# Closed form of the channel barrier minimum

The potential along a short undoped channel is the long-channel potential plus two exponential tails, one from the source and one from the drain. The extremum of their sum sets the barrier that a carrier must cross. These notes derive its height, its position and the condition for its existence.

## 1. Conventions and premises

The channel runs from the source at $x=0$ to the drain at $x=L$. The fin occupies $|y|\le W/2$, with a gate on each side wall. The permittivities are $\varepsilon_s=\kappa_s\varepsilon_0$ in the fin and $\varepsilon_{ox}=\kappa_{ox}\varepsilon_0$ in the oxide of thickness $t_{ox}$. The elementary charge is $q>0$.

Energies are measured from the source Fermi level. The potential $\psi$ is defined so that the midgap level lies at $-q\psi$. The band edges are then $E_c=-q\psi+E_g/2$ and $E_v=-q\psi-E_g/2$.

Set $\sigma=+1$ for an n-channel and $\sigma=-1$ for a p-channel. The band-edge energy of the carrier, $E_c$ for an electron and $-E_v$ for a hole, is

$$U=\frac{E_g}{2}-\sigma q\psi. \tag{1}$$

Premises:

1. The fin is tall: nothing varies along its height, and the two side gates are at the same voltage.
2. The fin is undoped and below threshold. Mobile, fixed and interface charges are set to zero, so $\nabla^2\psi=0$ in the fin.
3. The oxide field is normal to the wall, with capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$. The gate potential is $\psi_G=V_{GS}-V_0$, where the constant $V_0$ is set by the gate work function.
4. Quasi-two-dimensional approximation: $\psi$ is parabolic in $y$, and Laplace's equation and the end conditions are imposed on the mid-plane $y=0$.
5. The junctions are abrupt and aligned with the gate edges. At each end the carrier's band edge lies at the Fermi level of that contact, so $\psi(0,0)=\sigma E_g/2q$ and $\psi(L,0)=\sigma E_g/2q+V_{DS}$.
6. The gap $E_g$ is uniform, with no shift from confinement or strain.

## 2. Reduction to one dimension

The structure is symmetric in $y$, so the parabola has no linear term:

$$\psi(x,y)=\psi_c(x)+b(x)\,y^2 .$$

The normal displacement is continuous at the wall $y=W/2$, because the interface carries no charge:

$$\varepsilon_s\,bW=C_{ox}\left(\psi_G-\psi_c-\frac{bW^2}{4}\right).$$

Collect the terms in $b$ and divide by $C_{ox}$:

$$b=\frac{\psi_G-\psi_c}{2\lambda^2},\qquad \lambda^2=\frac{\varepsilon_sW}{2C_{ox}}+\frac{W^2}{8}. \tag{2}$$

This defines the scale length $\lambda$. On the mid-plane Laplace's equation reads $d^2\psi_c/dx^2+2b=0$, that is,

$$\frac{d^2\psi_c}{dx^2}=\frac{\psi_c-\psi_G}{\lambda^2}. \tag{3}$$

The solution independent of $x$ is the **long-channel potential** $\psi_L=\psi_G$.

Measure the potential from $\psi_L$, with the sign reversed for holes, and measure lengths in units of $\lambda$:

$$u=\sigma(\psi_c-\psi_L),\qquad \xi=\frac{x}{\lambda},\qquad \ell=\frac{L}{\lambda}.$$

With a prime for $d/d\xi$, both channel types obey

$$u''=u,\qquad u(0)=S,\qquad u(\ell)=D. \tag{4}$$

Premise 5 gives the end values:

$$S=\frac{E_g}{2q}-\sigma(V_{GS}-V_0),\qquad D=S+\sigma V_{DS}. \tag{5}$$

By (1), the carrier energy on the mid-plane is $U=q(S-u)$. The long-channel barrier, at $u=0$, is therefore $qS$, and a minimum of $u$ is a maximum of $U$. From here on take $S>0$ and $D>0$.

## 3. Potential along the channel

The general solution of (4) is $u=Ae^{-\xi}+Be^{\xi}$. The end conditions are $A+B=S$ and $Ae^{-\ell}+Be^{\ell}=D$. Eliminating each unknown in turn gives

$$A=\frac{Se^{\ell}-D}{2\sinh\ell},\qquad B=\frac{D-Se^{-\ell}}{2\sinh\ell}. \tag{6}$$

Regroup by $S$ and $D$:

$$u(\xi)=\frac{S\sinh(\ell-\xi)+D\sinh\xi}{\sinh\ell}. \tag{7}$$

## 4. Condition for an interior minimum

By (7), $u>0$ throughout the channel. Then $u''=u>0$, so $u$ is strictly convex and has at most one stationary point there, which is a minimum. An interior minimum is equivalent to a negative slope at the source together with a positive slope at the drain. Differentiating (7),

$$u'(0)=\frac{D-S\cosh\ell}{\sinh\ell},\qquad u'(\ell)=\frac{D\cosh\ell-S}{\sinh\ell}.$$

The condition is therefore

$$\frac{1}{\cosh\ell}<\frac{D}{S}<\cosh\ell. \tag{8}$$

For $\sigma V_{DS}\ge0$ we have $D\ge S$, and the left inequality is met. Since $\cosh\ell<e^{\ell}$, condition (8) implies $e^{-\ell}<D/S<e^{\ell}$. By (6), $A$ and $B$ are then both positive.

## 5. Position and value of the minimum

With $A,B>0$, complete the square:

$$u=\left(\sqrt A\,e^{-\xi/2}-\sqrt B\,e^{\xi/2}\right)^2+2\sqrt{AB}.$$

The square vanishes at $e^{2\xi_m}=A/B$. Inserting (6) gives the position $x_m=\lambda\xi_m$:

$$x_m=\frac L2-\frac{\lambda}{2}\ln\frac{D-Se^{-\ell}}{S-De^{-\ell}}. \tag{9}$$

The numerator in the logarithm exceeds the denominator by $(D-S)(1+e^{-\ell})$. For $D>S$ the minimum thus lies on the source side of the centre.

The value there is $u_{\min}=2\sqrt{AB}$. Multiply out the two coefficients:

$$4AB\sinh^2\ell=(Se^{\ell}-D)(D-Se^{-\ell})=SD\,(e^{\ell}+e^{-\ell})-S^2-D^2 .$$

Hence, under premises 1–6, for $S,D>0$ and subject to (8),

$$\boxed{u_{\min}=\frac{\sqrt{2SD\cosh(L/\lambda)-S^2-D^2}}{\sinh(L/\lambda)}} \tag{10}$$

Restoring the sign, the extremal potential and the barrier seen from the source are

$$\psi_m=\psi_L+\sigma u_{\min},\qquad E_B=q\,(S-u_{\min}). \tag{11}$$

In an n-channel the potential has a minimum that lies $u_{\min}$ **above** $\psi_L$. In a p-channel it has a maximum that lies $u_{\min}$ **below** $\psi_L$. In both cases the barrier is lower than its long-channel value by $qu_{\min}$.

**The mid-plane sets the barrier.** From (1) and (2),

$$U(x,y)=q\left[S-u\left(1-\frac{y^2}{2\lambda^2}\right)\right].$$

As $u>0$, the energy rises from the mid-plane toward the walls. Every path from source to drain crosses the plane $x=x_m$, where $U\ge E_B$, and the path along the mid-plane does not exceed $E_B$. The point $(x_m,0)$ is a saddle of $U$, and $E_B$ is the lowest barrier in the cross-section.

**Equal ends.** For $D=S$ the radicand is $2S^2(\cosh\ell-1)=4S^2\sinh^2(\ell/2)$. Then $u_{\min}=S/\cosh(\ell/2)$, located at $x_m=L/2$.

**Edge of the range.** For $D=S\cosh\ell$ the radicand is $S^2\sinh^2\ell$. Then $u_{\min}=S$, $x_m=0$ and $E_B=0$. For larger $D$, $u$ rises all the way from the source and there is no barrier. In the interval $S\cosh\ell<D<Se^{\ell}$ expression (10) is still real, but it belongs to a stationary point at $x<0$, outside the channel. A real square root therefore does not replace condition (8).

## 6. Long-channel limit

Put $r=D/S$ and $z=e^{-\ell}$. The radicand of (10) factorises as $SD\,e^{\ell}(1-rz)(1-z/r)$, and $\sinh\ell=e^{\ell}(1-z^2)/2$. Thus

$$u_{\min}=2\sqrt{SD}\,e^{-\ell/2}\;\frac{\sqrt{(1-rz)(1-z/r)}}{1-z^2}.$$

At fixed $r$, expand the last factor in $z$:

$$u_{\min}=u_\infty\left[1-\frac12\left(r+\frac1r\right)e^{-\ell}+O(e^{-2\ell})\right], \tag{12}$$

where

$$\boxed{u_\infty=2\sqrt{SD}\;e^{-L/2\lambda}} \tag{13}$$

So $u_{\min}/u_\infty\to1$ as $L/\lambda\to\infty$. The correction is small when $e^{\ell}\gg r+1/r$. In the same limit (9) becomes

$$x_m\simeq\frac L2-\frac{\lambda}{2}\ln\frac DS. \tag{14}$$

The two tails are then $Se^{-x/\lambda}$ and $De^{-(L-x)/\lambda}$. Their product is $SD\,e^{-L/\lambda}$ at every $x$, and they are equal at the minimum. Each is therefore the square root of that product, which is why the barrier lowering decays with gate length over $2\lambda$.

## 7. Response to drain and gate

Because $u'(\xi_m)=0$, a shift of $\xi_m$ does not change $u_{\min}$ to first order. The derivatives of $u_{\min}$ follow from (7) at fixed $\xi=\xi_m$:

$$a_S=\frac{\partial u_{\min}}{\partial S}=\frac{\sinh(\ell-\xi_m)}{\sinh\ell},\qquad a_D=\frac{\partial u_{\min}}{\partial D}=\frac{\sinh\xi_m}{\sinh\ell}.$$

By (5), $dS=-\sigma\,dV_{GS}$ and $dD=dS+\sigma\,dV_{DS}$. Then (11) gives

$$dE_B=-\sigma q\,(\eta\,dV_{GS}+a_D\,dV_{DS}),\qquad \eta=1-a_S-a_D .$$

Use $\sinh(\ell-\xi_m)+\sinh\xi_m=2\sinh(\ell/2)\cosh(\xi_m-\ell/2)$ and $\sinh\ell=2\sinh(\ell/2)\cosh(\ell/2)$. The gate coupling becomes

$$\eta=1-\frac{\cosh(\xi_m-\ell/2)}{\cosh(\ell/2)}. \tag{15}$$

For an interior minimum $|\xi_m-\ell/2|<\ell/2$, so $0<\eta<1$.

Define the coefficient of drain-induced barrier lowering as the gate shift per unit drain voltage that keeps the barrier fixed. Setting $dE_B=0$,

$$\delta=-\left.\frac{dV_{GS}}{dV_{DS}}\right|_{E_B}=\frac{a_D}{\eta}. \tag{16}$$

It is positive for both channel types. In the long-channel limit (14) gives $\eta\to1$ and $\delta\simeq\sqrt{S/D}\;e^{-L/2\lambda}$.

## 8. Illustration: germanium p-channel fin

Take $\sigma=-1$, gate length $L$ = 20 nm and $V_{GS}$ = 0 V. The compiled room-temperature values for bulk germanium are $E_g$ = 0.66 eV (Wing 2021) and $\kappa_s$ = 16.2 (Ioffe Institute).

The assumed parameters of the model are $W$ = 8 nm, $t_{ox}$ = 2 nm, $\kappa_{ox}$ = 20 and $V_0$ = 0.05 V. The results below are those of this model fin.

Equation (2) gives $\lambda$ = 3.81 nm, so $\ell$ = 5.26 and $\cosh\ell$ = 95.8. The long-channel potential is $\psi_L$ = −0.0500 V and the source end lies at −0.330 V. With the sign reversed, $S$ = 0.280 V, so the long-channel barrier is 280 meV.

| Quantity | $V_{DS}$ = −0.05 V | $V_{DS}$ = −0.4 V |
|---|---|---|
| $D$ (V), eq. (5) | 0.330 | 0.680 |
| $D/S$ | 1.18 | 2.43 |
| $x_m$ (nm), eq. (9) | 9.68 | 8.29 |
| $u_{\min}$ (mV), eq. (10) | 43.7 | 62.6 |
| $u_\infty$ (mV), eq. (13) | 43.9 | 63.0 |
| Potential maximum $\psi_m$ (mV), eq. (11) | -93.7 | -112.6 |
| Hole barrier $E_B$ (meV), eq. (11) | 236.3 | 217.4 |
| $\eta$, eq. (15) | 0.856 | 0.842 |
| $\delta$ (mV/V), eq. (16) | 77.2 | 54.1 |

In both columns $1<D/S<\cosh\ell$, so (8) holds and the potential maximum lies inside the channel. At the more negative drain voltage $u_{\min}$ falls short of $u_\infty$ by 0.74 %, and the first-order term of (12) gives 0.74 %.

Going from the first drain voltage to the second moves the top of the barrier 1.39 nm toward the source and lowers the hole barrier by 18.9 meV.

Equation (7) gives the whole mid-plane profile of the hole energy, $U=q(S-u)$, plotted here for both drain voltages at $L$ = 20 nm and $V_{GS}$ = 0 V. Each curve peaks at the position $x_m$ given by (9), where it falls short of the long-channel barrier of 280 meV by $qu_{\min}$. The more negative drain voltage pulls the drain end down by 350 meV, but its tail decays over $\lambda$ = 3.81 nm, so only a small part of that change reaches the top of the barrier.

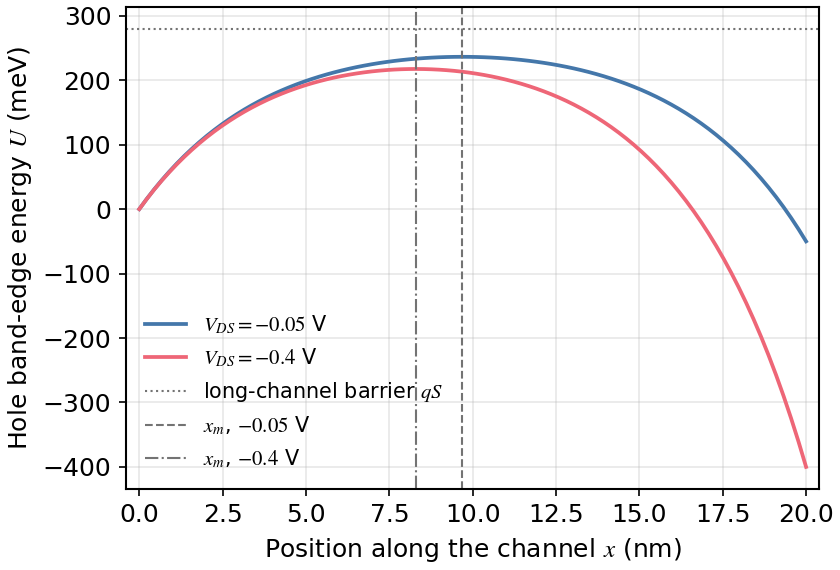

